\section{Thickness period of a transparent film in ellipsometry}

\subsection*{Problem}

A photoresist layer of thickness $d$ on a silicon wafer is measured in vacuum with a monochromatic plane wave of wavelength $\lambda=800\,\mathrm{nm}$ at angle of incidence $\phi$. Model it as a homogeneous film with plane parallel faces on a semi-infinite substrate, both isotropic and nonmagnetic, with all reflections adding coherently. The film is transparent, with an assumed index $n=1.6$. The photon energy, $1.55\,\mathrm{eV}$, exceeds the band gap of silicon, $1.12\,\mathrm{eV}$ (compiled value, Wing 2021), so the model substrate is taken to absorb, with an assumed index $N_2=3.7-0.01\,i$. All numerical results belong to this model.

Fields vary as $e^{i\omega t}$. The reflection coefficients $r_s$ and $r_p$ refer to the field component $U$ normal to the plane of incidence, electric for $s$ and magnetic for $p$ polarization. The ellipsometric angles are defined by
\begin{equation}
\rho=\frac{r_p}{r_s}=\tan\Psi\,e^{i\Delta},\qquad 0\le\Psi\le\frac{\pi}{2},\quad 0\le\Delta<2\pi .
\label{eq:rho}
\end{equation}
Two synthetic readings of the same film, rounded to two decimals, are given:
\begin{center}
\begin{tabular}{cccc}
Reading & $\phi$ & $\Psi$ & $\Delta$\\ \hline
a & $70^\circ$ & $47.17^\circ$ & $62.55^\circ$\\
b & $50^\circ$ & $34.61^\circ$ & $223.81^\circ$
\end{tabular}
\end{center}

(i) Show that $\Psi$ and $\Delta$ are periodic in $d$ and find the period. (ii) Find all thicknesses compatible with reading a. (iii) Given that $d<1500\,\mathrm{nm}$, determine $d$ from both readings.

\subsection*{Solution}

\paragraph{(i) The period.}
Label vacuum, film and substrate by $j=0,1,2$, with $N_0=1$ and $N_1=n$, and let $z$ point into the stack. The tangential wave number $(2\pi/\lambda)\sin\phi$ is common to all three media, so the downward and upward waves vary as $\exp(\mp2\pi i q_jz/\lambda)$, where
\begin{equation}
q_j=\sqrt{N_j^2-\sin^2\phi},\qquad \operatorname{Re}q_j>0 .
\end{equation}
Put $y_j=q_j$ for $s$ and $y_j=q_j/N_j^2$ for $p$ polarization. For a wave passing from medium $j$ to medium $k$, continuity of the tangential electric and magnetic fields gives $1+r_{jk}=t_{jk}$ and $y_j(1-r_{jk})=y_kt_{jk}$, where $r_{jk}$ and $t_{jk}$ are the reflected and transmitted fractions of $U$. Hence
\begin{equation}
r_{jk}=\frac{y_j-y_k}{y_j+y_k}=-r_{kj},\qquad t_{jk}t_{kj}=1-r_{jk}^2 .
\label{eq:fresnel}
\end{equation}
A round trip through the film multiplies the amplitude by
\begin{equation}
X=\exp\!\left(-\frac{4\pi i q_1d}{\lambda}\right).
\label{eq:X}
\end{equation}
Since $n$ is real and exceeds $\sin\phi$, $q_1$ is real and $|X|=1$. Since $\operatorname{Re}y_j>0$ and $y_0,y_1$ are real, $|r_{01}r_{12}|<1$, and the multiple reflections sum to
\begin{equation}
r=r_{01}+t_{01}t_{10}r_{12}X\sum_{l=0}^{\infty}(r_{10}r_{12}X)^l
=\frac{r_{01}+r_{12}X}{1+r_{01}r_{12}X}.
\label{eq:airy}
\end{equation}
Writing $p_1,p_2$ for $r_{01},r_{12}$ in $p$ polarization and $s_1,s_2$ for those in $s$ polarization,
\begin{equation}
\rho=\frac{(p_1+p_2X)(1+s_1s_2X)}{(1+p_1p_2X)(s_1+s_2X)} .
\label{eq:rhoX}
\end{equation}
The interface coefficients do not contain $d$, which enters through $X$ alone. By Eq.~\eqref{eq:X}, $X$ returns to its value when $4\pi q_1d/\lambda$ grows by $2\pi$. Thus $\Psi$ and $\Delta$ repeat whenever $d$ grows by
\begin{equation}
\boxed{D=\frac{\lambda}{2\sqrt{n^2-\sin^2\phi}}}
\label{eq:D}
\end{equation}
The period is independent of the substrate index, including its imaginary part. At integer multiples of $D$, $X=1$ and Eq.~\eqref{eq:airy} reduces to $r_{02}$, so the film gives the reading of the bare substrate. For the two angles,
\begin{equation}
\begin{aligned}
D_a&=\frac{800\,\mathrm{nm}}{2\times 1.2950}=308.9\,\mathrm{nm},\\
D_b&=\frac{800\,\mathrm{nm}}{2\times 1.4047}=284.8\,\mathrm{nm}.
\end{aligned}
\end{equation}

\paragraph{(ii) Inversion of one reading.}
Clearing the denominator of Eq.~\eqref{eq:rhoX} gives $AX^2+BX+C=0$, with
\begin{equation}
\begin{aligned}
A&=p_2s_2(\rho p_1-s_1),\\
B&=\rho(s_2+p_1p_2s_1)-(p_2+p_1s_1s_2),\\
C&=\rho s_1-p_1 .
\end{aligned}
\end{equation}
With the principal square root, the solutions are
\begin{equation}
X_\pm=-\frac{B}{2A}\left(1\pm\sqrt{1-\frac{4AC}{B^2}}\right).
\label{eq:roots}
\end{equation}
Equations~\eqref{eq:rho}, \eqref{eq:fresnel} and \eqref{eq:roots} give the following dimensionless values, where $X_-=|X_-|e^{-i\theta}$ and $0\le\theta<2\pi$.
\begin{center}
\begin{tabular}{ccc}
 & Reading a & Reading b\\ \hline
$\rho$ & $0.4973+0.9573\,i$ & $-0.4980-0.4777\,i$\\
$p_1$ & $-0.1932$ & $0.0790$\\
$s_1$ & $-0.5821$ & $-0.3721$\\
$p_2$ & $0.3186-0.0011\,i$ & $0.3496-0.0011\,i$\\
$s_2$ & $-0.4686+0.0011\,i$ & $-0.4409+0.0011\,i$\\
$|X_+|$ & $7.284$ & $4.012$\\
$|X_-|$ & $1.000$ & $1.000$\\
$\theta/2\pi$ & $0.3993$ & $0.6873$
\end{tabular}
\end{center}
A real thickness requires $|X|=1$. This excludes $X_+$, while $X_-$ meets the condition to the decimals shown. Equations~\eqref{eq:X} and \eqref{eq:D} give $X=\exp(-2\pi i d/D)$, so
\begin{equation}
d=\left(\frac{\theta}{2\pi}+m\right)D,\qquad m=0,1,2,\dots
\label{eq:orders}
\end{equation}
Reading a therefore fixes the thickness modulo $D_a$ and leaves the order $m$ open:
\begin{equation}
d=123.4\,\mathrm{nm}+m\times 308.9\,\mathrm{nm}.
\end{equation}

\paragraph{(iii) The order.}
Below $1500\,\mathrm{nm}$, Eq.~\eqref{eq:orders} leaves five candidates for each reading.
\begin{center}
\begin{tabular}{ccc}
$m$ & $d$ from a (nm) & $d$ from b (nm)\\ \hline
0 & 123.4 & 195.7\\
1 & 432.2 & 480.5\\
2 & 741.1 & 765.2\\
3 & 1050.0 & 1050.0\\
4 & 1358.9 & 1334.8
\end{tabular}
\end{center}
The thickness must appear in both columns. They agree at $m=3$ and separate by $D_a-D_b=24.1\,\mathrm{nm}$ per order on either side, and no entries of different order coincide. The thickness of the model resist film is
\begin{equation}
\boxed{d=1050.0\,\mathrm{nm}}
\end{equation}

The candidates from reading a ($\phi=70^\circ$) are compared with those from reading b ($\phi=50^\circ$) by plotting their difference against the common order $m$, for $n=1.6$ and $\lambda=800\,\mathrm{nm}$. Because the two periods differ, the points lie on a line that rises by $24.1\,\mathrm{nm}$ per order, as between the two scales of a vernier. The line crosses zero at $m=3$, where both readings give $d=1050.0\,\mathrm{nm}$.

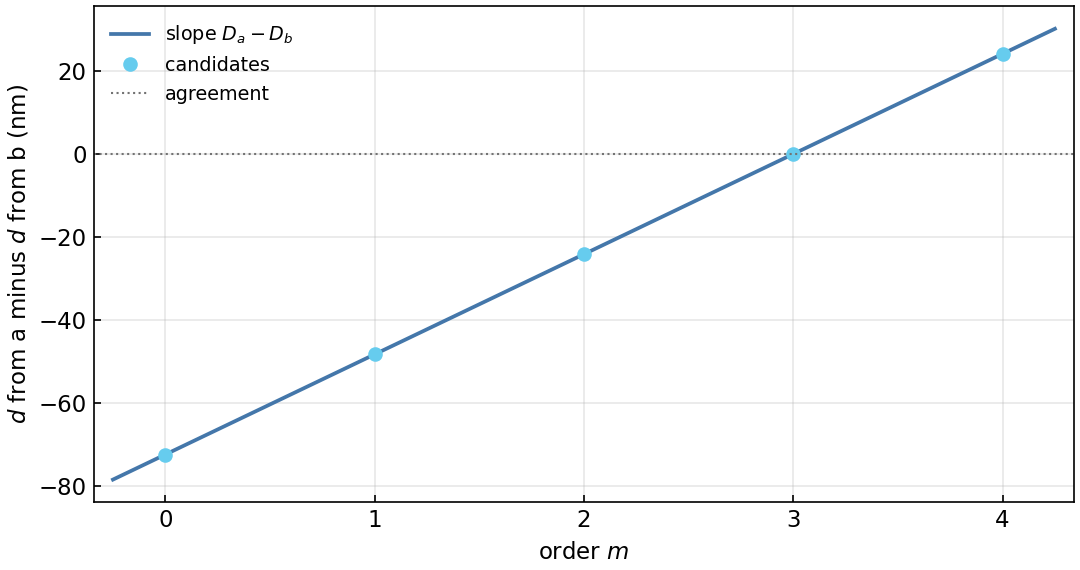

